\section{Self-consistent loading of an ion-enhanced etch}

\subsection{Premises and conventions}

Silicon is etched by chlorine atoms under bombardment by argon ions. The exposed silicon has total area $A$, and the fluxes of ions and chlorine atoms are the same at every point of it. All rates and fluxes count particles per unit area and unit time. The etch rate $R$ is the number of silicon atoms removed per unit area and unit time, so that at a fixed atomic density of the solid it is proportional to the velocity of the etch front. The derivation rests on five premises.

\begin{enumerate}
\item The surface and the gas are in a steady state.
\item Silicon is removed by ions at chlorinated sites, and through no other channel. If $\theta$ is the fraction of sites that are chlorinated, $\Gamma$ the ion flux and $Y$ the number of silicon atoms removed per ion at $\theta=1$, then $R=Y\Gamma\theta$.
\item A chlorine atom that strikes an unchlorinated site is bound with probability $s_0$; one that strikes a chlorinated site returns to the gas as an atom. Bound chlorine leaves the surface in etch products, with $\nu$ chlorine atoms per silicon atom.
\item The chlorine atoms have a uniform density $n$ in the reactor and strike every surface with the flux of a Maxwellian gas,
\begin{equation}
J=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},
\label{eq:flux}
\end{equation}
where $T$ is the gas temperature and $m$ the mass of a chlorine atom.
\item The plasma generates $G$ chlorine atoms per unit time. Apart from etching, atoms are lost by pumping, with volumetric speed $S_{\mathrm p}$, and by recombination with probability $\gamma$ on a wall of area $A_{\mathrm w}$. The mask consumes no chlorine atoms. Etch products are pumped away without returning chlorine atoms to the gas or silicon to the surface.
\end{enumerate}

The quantities $\Gamma$, $Y$, $s_0$, $\nu$, $T$, $G$, $S_{\mathrm p}$, $\gamma$ and $A_{\mathrm w}$ are positive and do not depend on $R$ or $A$. Loading then means the fall of $R$ with growing $A$ that is caused by consumption of chlorine atoms.

\subsection{The surface: rate at a given radical flux}

Let $\sigma$ be the number of bound chlorine atoms per unit area at $\theta=1$. Chlorine is gained at unchlorinated sites at the rate $s_0J(1-\theta)$. It is lost at the rate $\nu R=\nu Y\Gamma\theta$. The balance is therefore
\begin{equation}
\sigma\frac{d\theta}{dt}=s_0J(1-\theta)-\nu Y\Gamma\theta .
\label{eq:coverage}
\end{equation}
In the steady state the left side is zero. Collecting the terms in $\theta$ gives
\begin{equation}
\theta=\frac{s_0J}{s_0J+\nu Y\Gamma}.
\label{eq:theta}
\end{equation}
Define the ion-limited rate $I$ and the effective reaction probability $s$ per silicon atom by
\begin{equation}
I=Y\Gamma,\qquad s=\frac{s_0}{\nu}.
\label{eq:defs}
\end{equation}
Division of the numerator and denominator of \eqref{eq:theta} by $\nu$, followed by multiplication by $I$, gives
\begin{equation}
R=I\theta=\frac{I\,sJ}{I+sJ}.
\label{eq:surface}
\end{equation}
The reciprocal of this relation is $1/R=1/I+1/(sJ)$. The ion-limited rate $I$ and the radical-limited rate $sJ$ thus combine like two conductances in series. At fixed $I$, $R$ tends to $I$ as $J\to\infty$, and $R/J$ tends to $s$ as $J\to0$.

\subsection{The reactor: radical flux at a given rate}

The loss of chlorine atoms by pumping and wall recombination is $S_{\mathrm p}n+\gamma A_{\mathrm w}n\bar v/4$. It can be written as $Kn$, with the volumetric loss coefficient
\begin{equation}
K=S_{\mathrm p}+\frac{\gamma A_{\mathrm w}\bar v}{4}.
\label{eq:K}
\end{equation}
Etching consumes $\nu R$ chlorine atoms per unit silicon area and unit time. The steady-state balance over the whole reactor is
\begin{equation}
G=Kn+\nu AR .
\label{eq:reactor}
\end{equation}
Solving for $n$ and inserting it into \eqref{eq:flux} gives a flux that falls linearly with the etch rate:
\begin{equation}
J=J_0-bR,\qquad J_0=\frac{\bar vG}{4K},\qquad b=\frac{\nu A\bar v}{4K}.
\label{eq:depletion}
\end{equation}
Here $J_0$ is the flux in the absence of etching. The coefficient $b$ is dimensionless and proportional to the exposed area. Because $s=s_0/\nu$, the product
\begin{equation}
sb=\frac{s_0A\bar v}{4K}
\label{eq:sb}
\end{equation}
does not contain $\nu$. At a given density, it is the rate at which a wholly unchlorinated silicon area would bind atoms, divided by the rate of all losses other than etching.

\subsection{Combination of the two balances}

The rate in \eqref{eq:surface} depends on the flux, while the flux in \eqref{eq:depletion} depends on the rate. Substitution of the second relation into the first gives
\begin{equation}
R=\frac{I\,s(J_0-bR)}{I+s(J_0-bR)} .
\label{eq:selfconsistent}
\end{equation}
Multiplication by the denominator yields
\begin{equation}
IR+sJ_0R-sbR^2=sJ_0I-sbIR .
\label{eq:cleared}
\end{equation}
Moving every term to one side and ordering by powers of $R$ gives the loading equation
\begin{equation}
sb\,R^2-(sJ_0+I+sbI)R+sJ_0I=0 .
\label{eq:quadratic}
\end{equation}

Three dimensionless variables shorten the remaining steps:
\begin{equation}
r=\frac{R}{I},\qquad x=\frac{sJ_0}{I},\qquad \beta=sb .
\label{eq:scaled}
\end{equation}
By \eqref{eq:surface}, $r$ equals the chlorinated fraction $\theta$. The variable $x$ compares the radical-limited rate at the undepleted flux with the ion-limited rate, and $\beta$ measures the load. Division of \eqref{eq:quadratic} by $I^2$ gives
\begin{equation}
F(r)\equiv\beta r^2-(1+x+\beta)r+x=0 .
\label{eq:F}
\end{equation}

\subsection{Selection of the physical root}

The polynomial takes the values
\begin{equation}
F(0)=x>0,\qquad F(1)=\beta-(1+x+\beta)+x=-1 .
\label{eq:signs}
\end{equation}
It changes sign between $r=0$ and $r=1$. Since $\beta>0$, it is positive again at sufficiently large $r$ and so changes sign a second time above $r=1$. A quadratic has at most two roots; one therefore lies in $0<r<1$ and the other in $r>1$.

To find the flux that belongs to each root, set $z=sJ/I=x-\beta r$. Equation \eqref{eq:F} can be regrouped as $r(1+z)=z$, and hence
\begin{equation}
z=\frac{r}{1-r},\qquad 1+z=\frac{1}{1-r}.
\label{eq:z}
\end{equation}
For the root above 1, $z$ is negative, which would require a negative radical flux and a coverage above unity. For the root below 1, $z$ is positive. The denominator cleared from \eqref{eq:selfconsistent}, which equals $I(1+z)$, is then positive too, so this root satisfies the original relation. The physical rate is the smaller root, and it is unique.

The discriminant of \eqref{eq:F} is $D^2$, where
\begin{equation}
D=\sqrt{(1+x+\beta)^2-4\beta x}=\sqrt{(1+x-\beta)^2+4\beta}.
\label{eq:D}
\end{equation}
The second form follows on expansion of both squares and shows that $D$ is real and positive. The smaller root is
\begin{equation}
r=\frac{1+x+\beta-D}{2\beta}=\frac{2x}{1+x+\beta+D}.
\label{eq:root}
\end{equation}
The last expression results from multiplication of numerator and denominator by $1+x+\beta+D$, because $(1+x+\beta)^2-D^2=4\beta x$. It remains defined as $\beta\to0$. In the original variables, with $P=sJ_0+I+sbI$, the rate is
\begin{equation}
R=\frac{2sJ_0I}{P+\sqrt{P^2-4s^2bJ_0I}} .
\label{eq:R}
\end{equation}

\subsection{Dependence on the exposed area}

A change of $A$ changes $\beta$ in proportion and leaves $x$ fixed. Differentiation of \eqref{eq:F} with respect to $\beta$ at fixed $x$ gives
\begin{equation}
r^2-r+\left[2\beta r-(1+x+\beta)\right]\frac{\partial r}{\partial\beta}=0 .
\label{eq:implicit}
\end{equation}
From the first form of \eqref{eq:root}, $1+x+\beta-2\beta r=D$. Therefore
\begin{equation}
\frac{\partial r}{\partial\beta}=-\frac{r(1-r)}{D}<0 .
\label{eq:slope}
\end{equation}
The etch rate falls strictly as the exposed area grows. Its relative sensitivity to area is
\begin{equation}
\Lambda\equiv-\frac{\partial\ln R}{\partial\ln A}=\frac{\beta(1-r)}{D}.
\label{eq:Lambda}
\end{equation}

The total loss of rate is measured against the limit of vanishing exposed area. At $\beta=0$, $D=1+x$, and \eqref{eq:root} gives
\begin{equation}
r_0=\frac{x}{1+x},\qquad R_0=\frac{I\,sJ_0}{I+sJ_0}.
\label{eq:unloaded}
\end{equation}
Define the loading loss as $L=1-R/R_0=1-r/r_0$. The self-consistent relation reads $r=(x-\beta r)/(1+x-\beta r)$, so that
\begin{equation}
r_0-r=\frac{x}{1+x}-\frac{x-\beta r}{1+x-\beta r}
=\frac{\beta r}{(1+x)(1+x-\beta r)} .
\label{eq:difference}
\end{equation}
Division by $r_0$ removes the factor $1+x$. By \eqref{eq:z}, $1/(1+x-\beta r)=1-r$. The loss is consequently
\begin{equation}
L=\frac{\beta r(1-r)}{x}
=\frac{bR}{J_0}\left(1-\frac{R}{I}\right)
=\frac{J_0-J}{J_0}\,(1-\theta).
\label{eq:loss}
\end{equation}
The loading loss is the fractional depletion of the radical flux multiplied by the unchlorinated fraction of the surface. A depleted flux thus lowers the rate little when few sites are unchlorinated.

\subsection{Ion-limited and radical-limited regimes}

The ion-limited regime is defined by
\begin{equation}
sJ_0\gg I(1+sb),\qquad\text{or}\qquad x\gg1+\beta .
\label{eq:ionlimited}
\end{equation}
The term $sbI$ accounts for depletion. If the surface etched at the full ion-limited rate, the remaining flux would be $J_0-bI$, and $s(J_0-bI)$ would still have to be much larger than $I$.

A bound makes the limit quantitative. Let
\begin{equation}
\kappa=\frac{x}{1+\beta}=\frac{sJ_0}{I(1+sb)}>1 .
\label{eq:kappa}
\end{equation}
Since $r<1$, \eqref{eq:z} gives
\begin{equation}
1-r=\frac{1}{1+x-\beta r}<\frac{1}{1+x-\beta}
<\frac{1}{(\kappa-1)(1+\beta)} .
\label{eq:barebound}
\end{equation}
The last inequality holds because $1+x-\beta=(\kappa-1)(1+\beta)+2$. Thus $R\to I$ as $\kappa\to\infty$. Insertion of this bound and of $x=\kappa(1+\beta)$ into \eqref{eq:loss}, with $r<1$, gives
\begin{equation}
L<\frac{\beta}{\kappa(\kappa-1)(1+\beta)^2}
\leq\frac{1}{4\kappa(\kappa-1)} .
\label{eq:lossbound}
\end{equation}
The second step uses $(1+\beta)^2-4\beta=(1-\beta)^2\geq0$. The bound does not depend on $\beta$ and tends to zero as $\kappa\to\infty$; loading therefore vanishes in the ion-limited regime. At fixed $\beta$, $r\to1$ and $x(1-r)\to1$ as $x\to\infty$, so that \eqref{eq:loss} gives the leading behaviour
\begin{equation}
L\sim\frac{\beta}{x^2}=\frac{bI^2}{sJ_0^2}.
\label{eq:asymptotic}
\end{equation}
The condition \eqref{eq:ionlimited} is sufficient for small loading but not necessary: at any fixed $x$, \eqref{eq:loss} also gives $L\to0$ as $\beta\to0$.

In the opposite, radical-limited regime, $x\to0$ at fixed $\beta$. Then $D\to\sqrt{(1-\beta)^2+4\beta}=1+\beta$, and \eqref{eq:root} gives $r/x\to1/(1+\beta)$. Hence
\begin{equation}
R\to\frac{sJ_0}{1+sb},\qquad L\to\frac{sb}{1+sb}.
\label{eq:radicallimited}
\end{equation}
Here $R$ is understood to leading order in $x$. Since $b\propto A$, the reciprocal rate $1/R=(1+sb)/(sJ_0)$ grows linearly with the exposed area, and the loss persists however small $x$ becomes.

\subsection{Numerical illustration}

Consider a model reactor with one wafer of diameter 300 mm, of which a fraction 0.5 is exposed silicon. The gas temperature is 500 K and the chlorine mass is 35.45 amu. The surface has the assumed parameters $s_0=0.3$, $\nu=3$ and $Y=1$, and the assumed argon-ion flux is $\Gamma=50\ \mathrm{nm^{-2}\,s^{-1}}$. The reactor has the assumed parameters $S_{\mathrm p}=0.5\ \mathrm{m^3\,s^{-1}}$, $\gamma=0.01$ and $A_{\mathrm w}=0.5\ \mathrm{m^2}$. Its source strength $G$ is set to give an assumed undepleted flux $J_0=1500\ \mathrm{nm^{-2}\,s^{-1}}$. The results below are those of this model.

Equation \eqref{eq:flux} gives $\bar v=546\ \mathrm{m\,s^{-1}}$, and \eqref{eq:K} gives $K=1.18\ \mathrm{m^3\,s^{-1}}$. The exposed area is $A=0.0353\ \mathrm{m^2}$, from which \eqref{eq:depletion} yields $b=12.2$. With $s=0.100$ and $I=50\ \mathrm{nm^{-2}\,s^{-1}}$, the scaled parameters are
\begin{equation}
x=3,\qquad \beta=1.22.
\label{eq:numbers}
\end{equation}
The smaller root \eqref{eq:R} and the unloaded rate \eqref{eq:unloaded} are
\begin{equation}
R=34.2\ \mathrm{nm^{-2}\,s^{-1}},\qquad
R_0=37.5\ \mathrm{nm^{-2}\,s^{-1}} .
\label{eq:rates}
\end{equation}
The radical flux is depleted by 27.9\%, while the unchlorinated fraction is 0.316. Their product is the loading loss, $L=8.82\%$. A given depth takes 1.10 times as long as in the limit of vanishing exposed area. The local sensitivity is $\Lambda=0.109$.

Now let the ion flux fall to one tenth, with all other parameters unchanged. Then $x=30$ at the same $\beta$, and $\kappa=13.5$. The rate becomes $R=4.83\ \mathrm{nm^{-2}\,s^{-1}}$, or 96.6\% of the new ion-limited rate. The loading loss is $L=0.132\%$, below the bound of 0.148\% from \eqref{eq:lossbound}. The lower ion flux thus reduces the loading loss by a factor of 66.7, at the price of a lower etch rate.

The plot below shows the loading loss $L$ against the ion flux for three exposed fractions of the wafer, with $J_0=1500\ \mathrm{nm^{-2}\,s^{-1}}$ and all other parameters of the model held fixed; the vertical lines mark the two ion fluxes considered above. At low ion flux the loss nearly vanishes for all three fractions. At high ion flux each curve levels off towards its radical-limited value $sb/(1+sb)$, which is larger for a larger exposed area.

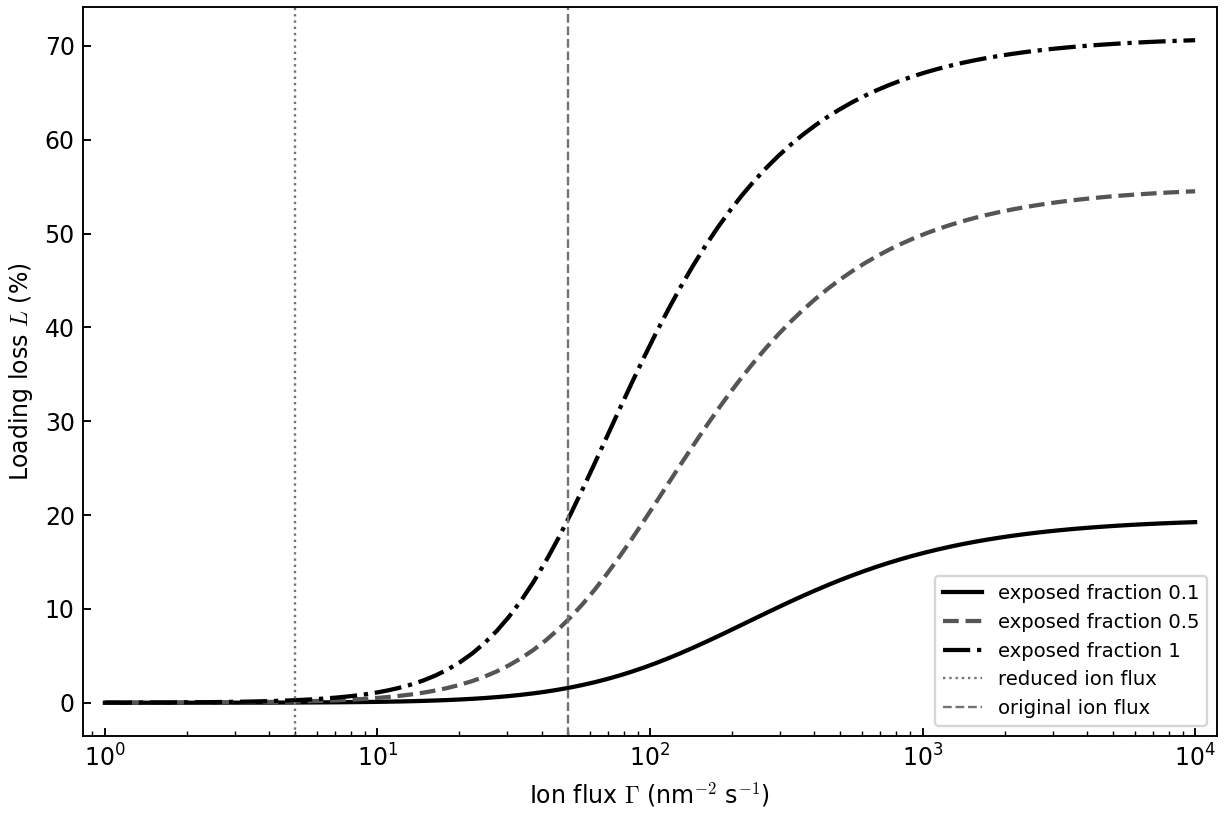

